Mixed distribution of a hydrogenic atom in diffusion Monte Carlo

Diffusion Monte Carlo represents a quantum ground state by a population of weighted random walkers, guided by a trial wave function. For a hydrogenic atom with an exponential trial function, we derive the distribution of these walkers. It gives the ground-state energy for any positive trial exponent, while the mean radius it gives has an error of first order in the error of that exponent.

1. Premises and units

Two point particles with charges −e and +Ze, Z > 0, attract each other by Coulomb's law in a uniform medium of relative permittivity εᵣ. Their motion is nonrelativistic, with no spin-dependent forces and no annihilation or recombination. The centre-of-mass motion is separated off. The relative position is x, with length r and direction r̂ = x/r.

Write the reduced mass as μm₀, where m₀ is a reference mass. We measure lengths in ℓ, energies in U and imaginary time τ in ħ/U, with

ℓ = 4πε₀εᵣħ²/(m₀e²),  U = ħ²/(m₀ℓ²).

The Hamiltonian is then

H = −D∇² + V,  D = 1/(2μ),  V = −Z/r.  (1)

Define b = μZ, so that Z = 2Db. The trial function is ψ_T = exp(−ar), with a > 0. Wave functions are left unnormalised, and ⟨g|h⟩ means ∫ g h d³x for real g and h. Statements about walkers refer to the limit of vanishing time step and infinite population.

2. The ground state

For a spherically symmetric function g, the Laplacian is ∇²g = g″ + (2/r)g′. For any s > 0 this gives

∇² exp(−sr) = (s² − 2s/r) exp(−sr).  (2)

No delta function arises at the origin, because the flux of the gradient through a small sphere vanishes as r². Combining (1) and (2),

H exp(−sr) = [−Ds² + 2D(s − b)/r] exp(−sr).  (3)

The bracket is constant when s = b, so we have an eigenfunction and its energy:

φ₀ = exp(−br),  E₀ = −Db² = −μZ²/2.  (4)

The well-known Coulomb spectrum consists of the levels E₀/k², k = 1, 2, …, and a continuum starting at zero. Its lowest level is nondegenerate. Thus φ₀ is the ground state, separated from the rest of the spectrum by a gap G = 3|E₀|/4.

3. Projection in imaginary time

Let a function φ start from ψ_T and evolve according to

∂φ/∂τ = −(H − E_T)φ,  (5)

where E_T is a constant reference energy. Split the starting function as ψ_T = Cφ₀ + χ, with χ orthogonal to φ₀. Since ∫ exp(−sr) d³x = 8π/s³,

C = ⟨φ₀|ψ_T⟩/⟨φ₀|φ₀⟩ = [2b/(a + b)]³,

which is positive for every a > 0. The solution of (5) is

φ(τ) = exp[(E_T − E₀)τ] {Cφ₀ + exp[−(H − E₀)τ]χ}.

The function χ contains energies at least G above E₀, so the norm of the second term in the braces falls at least as fast as exp(−Gτ). The prefactor cancels in any normalised average. At long times φ therefore becomes proportional to φ₀.

4. The equation for the walkers

Define the walker density as f = ψ_T φ, and define the drift velocity and the local energy by

v = 2D∇ψ_T/ψ_T,  E_L = Hψ_T/ψ_T = V − D∇²ψ_T/ψ_T.  (6)

The product rule gives

∇²f = ψ_T∇²φ + 2∇ψ_T·∇φ + φ∇²ψ_T,

∇·(vf) = 2D∇·(φ∇ψ_T) = 2D(∇ψ_T·∇φ + φ∇²ψ_T).

Multiply the first line by D and subtract the second. The cross terms cancel:

D∇²f − ∇·(vf) = Dψ_T∇²φ − Dφ∇²ψ_T.

Equation (5), multiplied by ψ_T, reads ∂f/∂τ = Dψ_T∇²φ − (V − E_T)f. Eliminate Dψ_T∇²φ with the previous line, and use Dφ∇²ψ_T = (V − E_L)f from (6). The result is

∂f/∂τ = D∇²f − ∇·(vf) − (E_L − E_T)f.  (7)

This is a drift–diffusion equation with a source term. In a short step Δτ, its three terms prescribe three actions on each walker:

• Add a Gaussian displacement of zero mean and variance 2DΔτ to each Cartesian coordinate.
• Move the walker by vΔτ.
• Multiply its weight by exp[−(E_L − E_T)Δτ].

For our trial function ∇ψ_T = −a r̂ ψ_T, and Hψ_T follows from (3) with s = a. Hence

v = −2Da r̂ = −(a/μ) r̂,  (8)

E_L = −Da² + 2D(a − b)/r = −a²/(2μ) + (a/μ − Z)/r.  (9)

The drift points toward the origin and has constant magnitude. The local energy diverges at the origin unless a = b, in which case it equals E₀ everywhere.

5. The mixed distribution

By Section 3, f becomes proportional to ψ_T φ₀ at long times. This product of trial function and ground state is called the mixed distribution. Normalised to unit integral, it is

f = [(a + b)³/(8π)] exp[−(a + b)r].  (10)

We can confirm this directly in (7). Try f proportional to exp(−sr). The divergence of a radial field w(r) r̂ is w′ + 2w/r, so the three terms on the right are

D∇²f = D(s² − 2s/r)f,

−∇·(vf) = 2Da(2/r − s)f,

−(E_L − E_T)f = [Da² − 2D(a − b)/r + E_T]f.

Their sum is

∂f/∂τ = [D(s − a)² + E_T + 2D(a + b − s)/r]f.

A stationary state requires the 1/r term and the constant term to vanish separately. The first condition gives s = a + b. The second then gives E_T = −Db² = E₀.

If the weights are held fixed, the source term drops out and the walkers move with the current J = vf − D∇f = D(s − 2a)f r̂. This current vanishes for s = 2a. Drift and diffusion alone thus have the stationary density ψ_T², and the weights are what change the exponent from 2a to a + b.

We now have three exponential densities to compare:

• variational, ψ_T², with s = 2a;
• mixed, ψ_T φ₀, with s = a + b;
• pure, φ₀², with s = 2b.

The pure density gives the ground-state expectation value of a function of position. All three share one moment formula. From the integral of rᵐ exp(−sr) over r ≥ 0, which is m!/sᵐ⁺¹, and the volume element 4πr² dr,

⟨rⁿ⟩ = (n + 2)!/(2sⁿ),  for integer n ≥ −2.

In particular,

⟨r⟩ = 3/s,  ⟨1/r⟩ = s/2,  ⟨1/r²⟩ = s²/2.  (11)

6. The mixed energy

Subtract (4) from (9) and factor a² − b²:

E_L − E₀ = D(a − b)[2/r − (a + b)].  (12)

For a > b and E_T = E₀, walkers therefore lose weight inside the radius 2/(a + b) and gain weight outside it. For a < b the signs are reversed.

Let ⟨…⟩_f denote the average over (10). By (11), ⟨2/r⟩_f = a + b, so the bracket in (12) averages to zero:

⟨E_L⟩_f = E₀ = −μZ²/2,  for every a > 0.  (13)

The cancellation follows from the Hermiticity of H, which lets it act on φ₀ instead of ψ_T:

⟨E_L⟩_f = ⟨φ₀|Hψ_T⟩/⟨φ₀|ψ_T⟩ = ⟨Hφ₀|ψ_T⟩/⟨φ₀|ψ_T⟩ = E₀.

For comparison, the variational density has ⟨1/r⟩ = a, and (9) gives

E_var = −Da² + 2Da(a − b) = E₀ + D(a − b)².  (14)

The trial exponent still affects the scatter of the mixed energy. By (11), the variance of 1/r is s²/2 − s²/4 = s²/4. Multiplying its square root by 2D|a − b| gives the standard deviation of E_L over (10):

σ = D|a² − b²|.  (15)

The mean of N independent samples from (10) thus has the standard error σ/√N.

7. The mixed radius

The Hermiticity argument does not carry over to r, because φ₀ is not an eigenfunction of multiplication by r. Equation (11) gives three different radii:

⟨r⟩_var = 3/(2a),  ⟨r⟩_f = 3/(a + b),  ⟨r⟩_pure = 3/(2b).  (16)

The error of the mixed value is

⟨r⟩_f − ⟨r⟩_pure = −3(a − b)/[2b(a + b)].  (17)

Near a = b its leading term is −3(a − b)/(4b²), which is of first order. This error belongs to the distribution (10), so taking more samples does not reduce it.

Define the relative mismatch δ = (a − b)/b, with δ > −1. Then

⟨r⟩_f/⟨r⟩_pure − 1 = −δ/(2 + δ),

⟨r⟩_var/⟨r⟩_pure − 1 = −δ/(1 + δ).

To first order these errors are −δ/2 and −δ. They cancel in the extrapolated estimate r_ext = 2⟨r⟩_f − ⟨r⟩_var, for which

r_ext/⟨r⟩_pure − 1 = −2δ/(2 + δ) + δ/(1 + δ) = −δ²/[(1 + δ)(2 + δ)].  (18)

The remaining error is of second order. It equals the mixed error multiplied by δ/(1 + δ), so extrapolation reduces the magnitude of a nonzero error when δ > −1/2, that is, when a > b/2.

The cancellation of the first-order errors in (18) shows when the relative errors of the three radius estimates are plotted against δ, the only parameter on which they depend. The variational and mixed curves cross zero at δ = 0 with slopes −1 and −1/2, while the extrapolated curve only touches zero there and is negative on both sides. At δ = −1/2 the mixed and extrapolated errors are +1/3 and −1/3, and to the left of this point extrapolation makes the estimate worse.

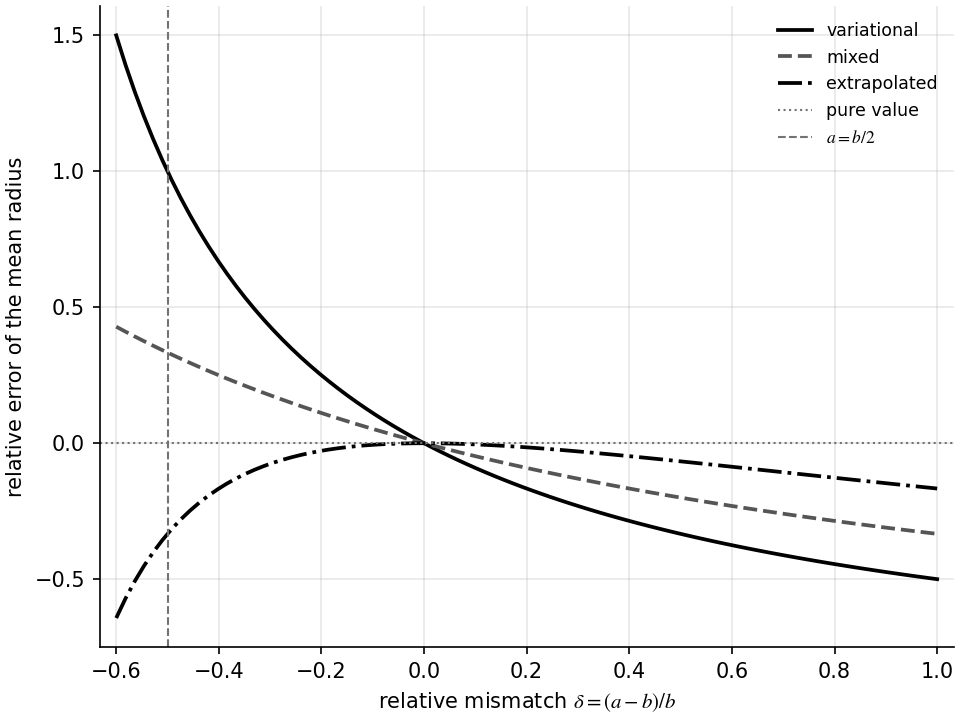

For μ = 1 we have b = Z, and the results become v = −a r̂, E_L = −a²/2 + (a − Z)/r and f ∝ exp[−(a + Z)r]. The mixed energy is then −Z²/2, and the mixed radius is 3/(a + Z) against the pure value 3/(2Z).

8. Numerical illustration: reduced mass 1/2

Take two particles of equal mass m₀ and Z = 1, so that μ = 1/2, D = 1 and b = 1/2. With m₀ equal to the electron mass and εᵣ = 1, this is positronium, for which ℓ = 0.0529 nm and U = 27.2 eV.

The same scaled solution describes a model exciton, a bound electron–hole pair in a semiconductor with isotropic parabolic bands. Assume that each carrier has 0.3 times the electron mass, and assume εᵣ = 12. For this model ℓ = 2.12 nm and U = 56.7 meV.

Choose the trial exponent a = 0.6, a mismatch of δ = 0.20. In scaled units, (8) to (10) give

v = −1.2 r̂,  E_L = −0.36 + 0.20/r,  f ∝ exp(−1.1 r).

Equations (13) to (16) and the definition of r_ext give the following values. Each line lists the scaled value, then positronium, then the model exciton.

• Mixed and ground-state energy: −0.250; −6.80 eV; −14.2 meV
• Variational energy: −0.240; −6.53 eV; −13.6 meV
• Standard deviation σ: 0.110; 2.99 eV; 6.24 meV
• Variational radius: 2.50; 0.132 nm; 5.29 nm
• Mixed radius: 2.73; 0.144 nm; 5.77 nm
• Extrapolated radius: 2.95; 0.156 nm; 6.25 nm
• Pure radius: 3; 0.159 nm; 6.35 nm

The variational energy lies above the ground state by 4.0% of |E₀|. The mixed energy has no such offset, and 10000 independent samples determine it with a standard error of 0.44% of |E₀|. The same mixed distribution gives a mean radius that is 9.09% too small, compared with 16.7% for the variational density. Extrapolation reduces the shortfall to 1.52%.